Does the paraboloid method give back the low spatial frequencies of the exit wave?

I am working through focal-series reconstruction for 20 images with a defocus step of 2 nm at 300 kV, on SrTiO₃ along [1, 1, 0]. As I understand it, the wave and its twin lie on two different paraboloids in the three-dimensional transform of the series, and these touch at k = 0 and nowhere else. So I expect to recover every other Fourier component, including the (001) fringes and a slow phase modulation with a period of 3 nm. Is that right? If not, how much is lost?

Answer

No. A series of finite length gives each paraboloid a thickness, and near the axis the two overlap. I will first follow your argument to its wrong answer, then find the faulty line and mend it.

Premises

The electrons travel as exp(2πiz/λ). The two-dimensional spatial frequency k is an inverse period, and transforms use the kernel exp(−2πi k·r). The defocus z is the distance downstream of the exit plane. Imaging is coherent and paraxial, with no aperture and no aberration besides defocus. The N images are aligned and lie at steps e, centred on the exit plane:

zₙ = (n − (N − 1)/2) e,  n = 0, …, N − 1.

The exit wave is 1 + ψ(r), where ψ has zero mean and |ψ| ≪ 1, and we work to first order in ψ. Defocus multiplies ψ(k) by exp(−iχ), with χ = πλzk². For k ≠ 0 the transform of the image intensity is then

I(k, z) = ψ(k) exp(−iχ) + ψ*(−k) exp(+iχ).  (1)

The second term is the twin. A further transform over all z, with kernel exp(−2πiwz), puts the first term on the paraboloid w = −λk²/2 and the twin on w = +λk²/2. The gap between them is λk².

The method samples the transform of the series on the first paraboloid. This amounts to propagating each image back to the exit plane and averaging:

ψ_rec(k) = (1/N) Σₙ I(k, zₙ) exp(+iχₙ),  χₙ = πλzₙk².  (2)

Write ψ(r) = A(r) + iθ(r), with a real amplitude modulation A and a real phase θ. Then ψ(k) = A(k) + iθ(k) and ψ*(−k) = A(k) − iθ(k), so (1) becomes

I(k, z) = 2[A(k) cos χ + θ(k) sin χ].  (3)

The wrong attempt

Step 1. Inserting (1) into (2) gives

ψ_rec(k) = ψ(k) + T(k) ψ*(−k),  T(k) = (1/N) Σₙ exp(2iχₙ).  (4)

Step 2. "For k ≠ 0 the twin lies on the other paraboloid. Its phasors exp(2iχₙ) rotate from image to image and cancel, so T = 0."

Step 3. "Therefore ψ_rec(k) = ψ(k) for every k ≠ 0. The (001) fringes and the slow modulation both come back with their full phase amplitude."

The conclusion of step 3 is wrong.

The symptom

Take a pure phase object, A = 0. Since |sin χ| ≤ |χ| and |zₙ| ≤ (N − 1)e/2, equation (3) limits the Fourier coefficient of each image to πλ(N − 1)ek² |θ(k)|. Equation (2) averages these coefficients with factors of modulus one, and such an average cannot exceed its largest term. Hence

|ψ_rec(k)| / |θ(k)| ≤ πλ(N − 1)ek².  (5)

The right side vanishes as k → 0, whereas step 3 claims a ratio of one.

For an accelerating voltage U, with electron mass mₑ and elementary charge q, the wavelength is

λ = hc / √((qU + mₑc²)² − (mₑc²)²) = 1.969 pm.

For your slow modulation, (5) then allows at most 2.61 % of the true phase amplitude. The attempt claims to extract, by averaging, more signal than any of the images contains.

The faulty line

Step 1 is sound; step 2 is the fault. Neighbouring phasors differ in angle by 2x, where

x = πλek²,

so the whole series fans out over an angle 2(N − 1)x. For the slow modulation this is 2.99°. For the (001) fringes, with the lattice constant given below, it is 177°. Both fans span less than half a turn. Every phasor then has a positive projection on the middle direction, and the sum cannot vanish.

The paraboloids are sharp surfaces in the transform over an infinite range of defocus. Step 2 carried that sharpness over to a finite series.

The mended derivation

Since 2χₙ = (2n − N + 1)x, the sum in (4) is a geometric series:

T = exp(−i(N − 1)x) · [1 − exp(2iNx)] / (N [1 − exp(2ix)]),

which gives

T(k) = sin(Nπλek²) / (N sin(πλek²)).  (6)

The twin is thus multiplied by the real factor T. In terms of amplitude and phase, (4) reads

ψ_rec(k) = (1 + T) A(k) + i(1 − T) θ(k).  (7)

Three consequences follow.

First, for Nx ≪ 1, expanding (6) gives

1 − T ≈ (N² − 1)(πλek²)²/6.  (8)

At low frequencies the twin survives at nearly full strength. It doubles the amplitude modulation and cancels the phase, whose recovered fraction falls as k⁴.

Second, the first zero of T lies at Nx = π, that is, at

k₁ = 1/√(Nλe).  (9)

There the gap λk² equals 1/(Ne), which is the distance in w from the centre of either broadened paraboloid to its first zero. Below k₁ the twin's central peak covers the surface on which we sample. Above k₁ the twin oscillates within the bound |T| ≤ 1/(N |sin x|).

Third, |T| returns to one at x = π, that is, at k₂ = 1/√(λe). Sampling at steps e makes the modulus of the transform periodic in w with period 1/e, and at k₂ the gap equals that period.

The size of the error

For your series k₁ = 3.56 nm⁻¹, a period of 2.81 Å, and k₂ = 15.9 nm⁻¹, a period of 0.627 Å.

Cubic SrTiO₃ has a = 3.905 Å at room temperature (compiled value, Zhang 2017). The reflections of the [1, 1, 0] zone have indices (j, −j, l) and k² = (2j² + l²)/a². The crystal supplies these frequencies; the weak pure phase exit wave is an assumed model, and the recovered fractions belong to that model. The wrong attempt predicts 1 − T = 1 in every line below.

Slow modulation: period 30 Å, T = 0.99987, 1 − T = 1.26 × 10⁻⁴

(0, 0, 1): period 3.905 Å, T = 0.616, 1 − T = 0.384

(1, −1, 0): period 2.761 Å, T = -0.032, 1 − T = 1.032

(1, −1, 1): period 2.255 Å, T = -0.205, 1 − T = 1.205

(0, 0, 2): period 1.952 Å, T = 0.032, 1 − T = 0.968

The (001) reflection lies below k₁, so the overlap reaches into the lattice image itself. Its phase amplitude comes back at 38.4 % of the true value, and the wrong attempt overstates it by a factor of 2.61. For the slow modulation that factor is 7960. The (1, −1, 1) reflection falls in the first negative side lobe of T and comes out 21 % too strong.

The plot below shows the recovered fraction of the phase, 1 − T from (6), on a logarithmic scale for your 20 images at steps of 2 nm and 300 kV, together with the k⁴ law (8) and the wrong attempt's constant value of one. The fraction first reaches one at k₁ = 3.56 nm⁻¹ and oscillates about it beyond. Towards lower frequencies it joins the k⁴ law, so the (001) fringes lose more than half of their phase amplitude and the slow modulation loses nearly all of it.

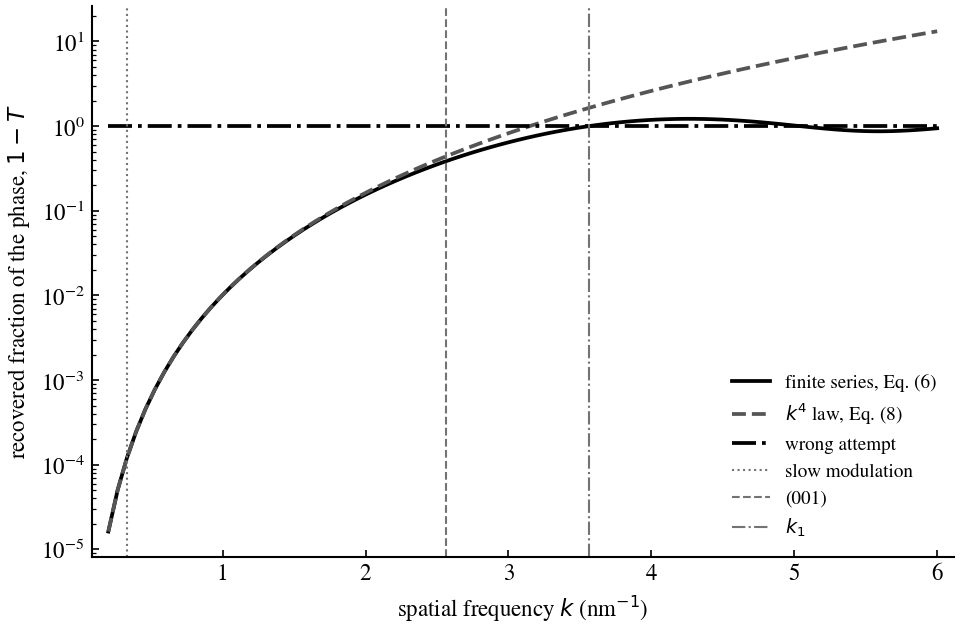

Can the loss be divided out?

Where T ≠ 1, equation (7) lets you divide the recovered phase by 1 − T, at a cost in noise where T > 0. By (2), the transform of the imaginary part of the reconstructed wave is

θ_rec(k) = (1/N) Σₙ I(k, zₙ) sin χₙ.

Suppose each I(k, zₙ) carries noise of zero mean and variance σ², independent from image to image. Since Σₙ sin²χₙ = N(1 − T)/2, the variance of θ_rec is (σ²/2)(1 − T)/N. The corrected phase θ_rec/(1 − T) therefore has variance

(σ²/2) / (N(1 − T)).

Compared with a frequency at which T = 0, its standard deviation is multiplied by 1/√(1 − T). This factor is 1.61 for (001) and 89.2 for the slow modulation.

The other remedy is a longer series. By (9), moving the first zero of T down to a frequency k takes Ne = 1/(λk²). Your series has Ne = 40 nm; the (001) fringes need 77.5 nm, and the slow modulation needs 4571 nm.